\section*{How many electrons per atom does the Jones zone of an hcp metal hold?}

\textbf{Question.} I am modelling the bulk bands of an hcp wiring metal with nearly free electrons, and I take an assumed two conduction electrons per atom. The two atoms of the cell cancel each other's contribution at the reciprocal lattice vector $(000l)$ with $l=1$, so I drop those planes and use the zone bounded by $\{10\bar10\}$, $\{10\bar11\}$ and $\{0002\}$. How many electrons per atom does this zone hold as a function of $c/a$, and do my two electrons fit inside? I would like two derivations by different methods, so that one checks the other.

\subsection*{Answer}

The capacity is
\begin{equation}
n=2-\frac34\left(\frac ac\right)^2\left[1-\frac14\left(\frac ac\right)^2\right],
\qquad \frac ca>\frac{\sqrt3}{2},
\label{result}
\end{equation}
which is 1.745 electrons per atom at the ideal axial ratio $c/a=\sqrt{8/3}$. It is less than 2 at every axial ratio in this range, so two electrons per atom do not fit. The first derivation below folds the zone back into one primitive cell and counts copies. The second adds up the contributions of the Bragg faces.

\subsection*{The zone and its planes}

Let $\mathbf a_1$ and $\mathbf a_2$ have length $a$ and enclose $120^\circ$, and let the $c$ axis point along $z$. Identical atoms sit at the origin and at $\frac23\mathbf a_1+\frac13\mathbf a_2+\frac12\mathbf c$. For the reciprocal lattice vector with indices $(m_1\,m_2\,\overline{m_1{+}m_2}\,l)$ the structure factor $S=\sum_j e^{-i\mathbf G\cdot\mathbf r_j}$ satisfies
\begin{equation}
|S|^2=4\cos^2\!\left[\pi\left(\frac{2m_1+m_2}{3}+\frac l2\right)\right].
\label{structure}
\end{equation}
It vanishes for $(000l)$ with odd $l$. It equals 1 for $\{10\bar10\}$, 3 for $\{10\bar11\}$ and 4 for $\{0002\}$. For a local potential made of identical atomic contributions, the Fourier coefficient at $\mathbf G$ is proportional to $S$, so the planes of $(000l)$ with odd $l$ open no gap in first order.

The Jones zone $J$ is defined here as the set of wave vectors $\mathbf k$ that obey $\mathbf k\cdot\mathbf G\le G^2/2$ for every $\mathbf G\neq0$ with $S\neq0$. Two lengths and their squared ratio describe it:
\begin{equation}
g=\frac{4\pi}{\sqrt3\,a},\qquad b=\frac{2\pi}{c},\qquad
q=\frac{b^2}{g^2}=\frac{3a^2}{4c^2}.
\label{lengths}
\end{equation}
Here $g$ is the length of the six shortest in-plane vectors $\mathbf g_j$, and $b$ is the step of the reciprocal lattice along $z$. The condition $c/a>\sqrt3/2$ is the same as $q<1$.

Write $\mathbf k=(\mathbf p,k_z)$ and measure the in-plane part by
\begin{equation}
w(\mathbf p)=\max_j\frac{2\,\mathbf p\cdot\mathbf g_j}{g^2}.
\end{equation}
The set $w\le1$ is the regular hexagon that forms the Brillouin zone of the in-plane lattice. Its area is $\frac{\sqrt3}{2}g^2$. The set $w\le u$ is the same hexagon scaled by $u$, with $u^2$ times the area.

The three families of planes now read
\begin{align}
\{10\bar10\}:&\quad w\le1,\label{prism}\\
\{0002\}:&\quad |k_z|\le b,\label{cap}\\
\{10\bar11\}:&\quad w\le1+q\left(1-\frac{2|k_z|}{b}\right).\label{pyramid}
\end{align}
The last line follows from $\mathbf p\cdot\mathbf g_j\pm k_zb\le(g^2+b^2)/2$ after division by $g^2/2$. For $|k_z|<b/2$ condition \eqref{prism} is the stricter one, and for $|k_z|>b/2$ condition \eqref{pyramid} is. The body is therefore a hexagonal prism of height $b$ with a truncated hexagonal pyramid on each end. The top hexagon at $k_z=b$ is $w\le1-q$.

\textbf{No other plane cuts this body.} The body is convex, so it suffices to test its corners. Let $\mathbf P$ be a corner of the hexagon $w=1$, and let $\mathbf G=(\mathbf G_\parallel,lb)$. Since $\mathbf P$ belongs to the in-plane Brillouin zone, $\mathbf P\cdot\mathbf G_\parallel\le G_\parallel^2/2$.

At the corners $(\mathbf P,\pm b/2)$ the axial part obeys $\pm lb^2/2\le l^2b^2/2$. Adding the two inequalities gives $\mathbf k\cdot\mathbf G\le G^2/2$ for every $\mathbf G$.

At the corners $((1-q)\mathbf P,b)$ one has
\begin{equation}
\mathbf k\cdot\mathbf G-\frac{G^2}{2}\le-\frac q2G_\parallel^2+b^2\left(l-\frac{l^2}{2}\right).
\end{equation}
If $\mathbf G_\parallel\ne0$, then $G_\parallel\ge g$ and the first term is at most $-b^2/2$. The second term is at most $b^2/2$, because $\frac12-l+\frac12l^2=\frac12(l-1)^2\ge0$. The sum is not positive. If $\mathbf G_\parallel=0$, the right side is positive for $l=1$ alone, and that vector has $S=0$. The corners at $k_z=-b$ follow by reflection. Hence the three families bound $J$ completely.

\subsection*{Derivation 1: fold the zone and count copies}

Take as primitive cell of the reciprocal lattice the prism
\begin{equation}
\mathcal C:\quad w\le1,\quad |\kappa_z|\le\frac b2 .
\end{equation}
Apart from points on its surface, every $\mathbf k$ equals $\boldsymbol\kappa+\mathbf G$ for one $\boldsymbol\kappa$ in $\mathcal C$ and one $\mathbf G$. Let $N(\boldsymbol\kappa)$ be the number of vectors $\mathbf G$, including zero, for which $\boldsymbol\kappa+\mathbf G$ lies in $J$.

A crystal of $M$ cells with periodic boundary conditions has $M$ allowed values of $\boldsymbol\kappa$. In the extended zone scheme each $\mathbf k$ carries one orbital state with two spin states. The zone thus holds $2M\langle N\rangle$ electrons in the limit of large $M$, where the average runs uniformly over $\mathcal C$. The crystal has $2M$ atoms, so
\begin{equation}
n=\langle N\rangle .
\end{equation}

\textbf{Which copies can lie in $J$.} By \eqref{prism} the in-plane part of any point of $J$ lies in the hexagon $w\le1$. This hexagon is a primitive cell of the in-plane lattice, so a shift with $\mathbf G_\parallel\ne0$ leads out of it, except from its boundary. Shifts along $z$ remain. For $0<\kappa_z<b/2$, condition \eqref{cap} leaves two candidates, at $\kappa_z$ and at $\kappa_z-b$. For negative $\kappa_z$ the candidates are $\kappa_z$ and $\kappa_z+b$.

\textbf{First copy.} It has $|k_z|\le b/2$, so the right side of \eqref{pyramid} is at least 1 and the condition holds for every $w\le1$. This copy lies in $J$ and contributes 1 to $N$.

\textbf{Second copy.} It has $|k_z|=b-|\kappa_z|$. Condition \eqref{pyramid} becomes
\begin{equation}
w\le1-qt,\qquad t=1-\frac{2|\kappa_z|}{b}.
\label{second}
\end{equation}
As $\boldsymbol\kappa$ runs uniformly over $\mathcal C$, $t$ runs uniformly from 0 to 1. At fixed $t$ the accepted fraction of the hexagon is $(1-qt)^2$, by the scaling of its area.

\textbf{Average.} The sum of the two contributions is
\begin{equation}
n=1+\int_0^1(1-qt)^2\,dt=2-q+\frac{q^2}{3}.
\label{fold}
\end{equation}
Inserting $q=3a^2/(4c^2)$ gives
\begin{equation}
n=2-\frac34\frac{a^2}{c^2}+\frac3{16}\frac{a^4}{c^4},
\end{equation}
which is \eqref{result}.

The fold also shows why the capacity stays below 2. Each $\boldsymbol\kappa$ has at most two copies in $J$, and those that violate \eqref{second} have one.

\subsection*{Derivation 2: add up the Bragg faces}

This route finds the volume $V$ of $J$ from its surface. The divergence theorem for the field $\mathbf k$, whose divergence is 3, gives
\begin{equation}
V=\frac13\oint\mathbf k\cdot\hat{\mathbf n}\,dA .
\end{equation}
On the face that belongs to $\mathbf G$ the outward normal is $\mathbf G/G$ and $\mathbf k\cdot\hat{\mathbf n}=G/2$ throughout. With $A_{\mathbf G}$ the area of this face,
\begin{equation}
V=\frac16\sum_{\mathbf G}G\,A_{\mathbf G}.
\label{faces}
\end{equation}

The number of electrons follows from the density of allowed wave vectors. A crystal of volume $\mathcal V$ has $\mathcal V/(2\pi)^3$ of them per unit volume of $\mathbf k$ space, each with two spin states. It contains $2\mathcal V/v_c$ atoms, where $v_c=\frac{\sqrt3}{2}a^2c$ is the cell volume. Therefore
\begin{equation}
n=\frac{v_cV}{(2\pi)^3}=\frac{V}{\frac{\sqrt3}{2}g^2b}.
\label{capacity}
\end{equation}

\textbf{Six faces $\{10\bar10\}$.} Each is a rectangle. Its width is the side $g/\sqrt3$ of the hexagon with inradius $g/2$, and its height is $b$. With $G=g$ the six faces contribute
\begin{equation}
V_1=\frac16\cdot6\cdot g\cdot\frac{gb}{\sqrt3}=\frac{g^2b}{\sqrt3}.
\end{equation}

\textbf{Two faces $\{0002\}$.} Each is the hexagon $w\le1-q$. With $G=2b$ they contribute
\begin{equation}
V_2=\frac16\cdot2\cdot2b\cdot\frac{\sqrt3}{2}g^2(1-q)^2=\frac{g^2b}{\sqrt3}(1-q)^2.
\end{equation}

\textbf{Twelve faces $\{10\bar11\}$.} Each is a trapezoid with parallel sides $g/\sqrt3$ and $(1-q)g/\sqrt3$. Between these sides $k_z$ changes by $b/2$ and the inradius changes by $qg/2$. The height of the trapezoid, measured in its own plane, is
\begin{equation}
\sqrt{\frac{b^2}{4}+\frac{q^2g^2}{4}}=\frac b2\sqrt{1+q},
\end{equation}
because $q^2g^2=qb^2$. The mean of the parallel sides is $(1-q/2)g/\sqrt3$. With $G=\sqrt{g^2+b^2}=g\sqrt{1+q}$ the twelve faces contribute
\begin{equation}
V_3=\frac16\cdot12\cdot g\sqrt{1+q}\cdot\frac{g}{\sqrt3}\left(1-\frac q2\right)\frac b2\sqrt{1+q}
=\frac{g^2b}{\sqrt3}(1+q)\left(1-\frac q2\right).
\end{equation}

\textbf{Sum.} Equation \eqref{capacity} turns the common factor $g^2b/\sqrt3$ into $2/3$, so
\begin{equation}
n=\frac23\left[1+(1-q)^2+(1+q)\left(1-\frac q2\right)\right].
\label{shares}
\end{equation}
The bracket equals $3-\frac32q+\frac12q^2$. Hence $n=2-q+q^2/3$, in agreement with \eqref{fold}, and $q=3a^2/(4c^2)$ again gives \eqref{result}.

\subsection*{Do two electrons per atom fit?}

The shortfall from 2 is
\begin{equation}
2-n=q\left(1-\frac q3\right),
\end{equation}
which is positive for $0<q<1$. The derivative $dn/dq=-1+\frac23q$ is negative there, so $n$ grows with $c/a$. It rises from $4/3$ in the limit $c/a\to\sqrt3/2$ towards 2 in the limit of large $c/a$. With two electrons per atom, some states outside $J$ are occupied at every axial ratio in this range.

The growth of $n$ with $c/a$, which follows from the negative derivative $dn/dq$, is shown by plotting \eqref{result} against the axial ratio, the only parameter on which $n$ depends. The curve rises steeply at small $c/a$ and then flattens, but it stays below the horizontal line at two electrons per atom. At the ideal ratio, marked by the vertical line, it reaches 1.745.

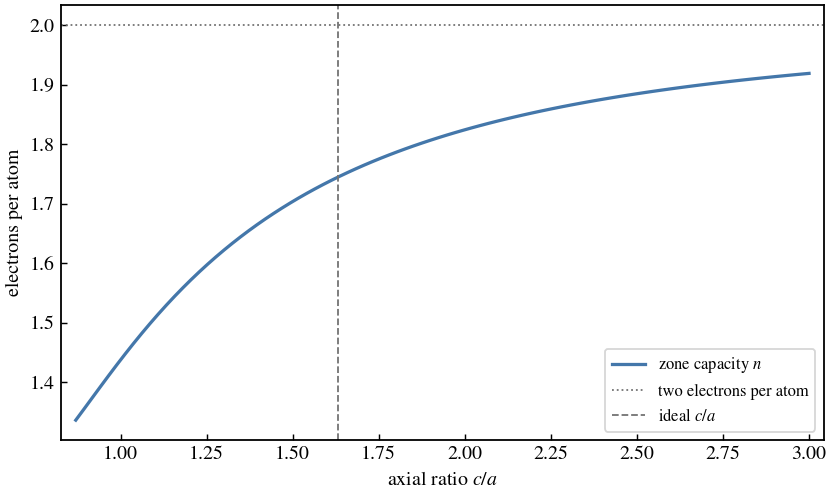

For numbers, take a model metal with an assumed lattice parameter $a=0.3$ nm and an assumed ideal axial ratio. The ideal ratio makes neighbours in adjacent layers as close as those within a layer, $a^2/3+c^2/4=a^2$, so that $c/a=\sqrt{8/3}$ and $q=0.2812$. The distance $G/2$ of each plane from the zone centre and the terms of \eqref{shares} are as follows.

\begin{center}
\begin{tabular}{lccc}
Family & Faces & $G/2$ (nm$^{-1}$) & Share of $n$\\
\hline
$\{10\bar10\}$ & 6 & 12.09 & 0.6667\\
$\{0002\}$ & 2 & 12.83 & 0.3444\\
$\{10\bar11\}$ & 12 & 13.69 & 0.7340
\end{tabular}
\end{center}

The shares add up to $n=1.745$. At least 0.255 electrons per atom must therefore occupy states outside $J$, however the others are distributed. In this model that is a density of at least 13.4 nm$^{-3}$.

For free electrons the occupied states fill a sphere of radius $k_F=(6\pi^2z/v_c)^{1/3}$, with $z=2$ electrons per atom. Its value here is 14.58 nm$^{-1}$, which exceeds all three distances in the table. The sphere thus extends through every family of faces. The corners $(\mathbf P,\pm b/2)$ lie at 15.36 nm$^{-1}$, outside the sphere, so states near them inside $J$ are empty. The free-electron overflow is consequently larger than the lower bound.

\subsection*{What each route assumes}

\textbf{Both routes} assume a bulk crystal with periodic boundary conditions, two identical atoms per cell at the hcp positions, and two spin states for each $\mathbf k$ in the extended zone scheme. Both take the planes with $S\ne0$ as the boundary, and both need $c/a>\sqrt3/2$, so that the top hexagon exists. Neither uses the size of a gap: $n$ counts the states inside a surface in $\mathbf k$ space, and this count alone does not say that all of them are filled before any state outside.

\textbf{Derivation 1} relies on lattice translations. It needs the cross-section $w\le1$ to be a primitive cell of the in-plane reciprocal lattice, which excludes in-plane copies, and it needs the height $2b$ of the zone to be two axial steps, which leaves two candidates. It does not use the areas of the inclined faces.

\textbf{Derivation 2} relies on the surface. It needs a closed set of flat faces, each on the perpendicular bisector of its $\mathbf G$, and the area of each face. The lattice enters through the vectors $\mathbf G$ and the cell volume in \eqref{capacity}. No point of the zone is translated back into a primitive cell, so an error in the copy count of the first route would show up as a disagreement with \eqref{shares}.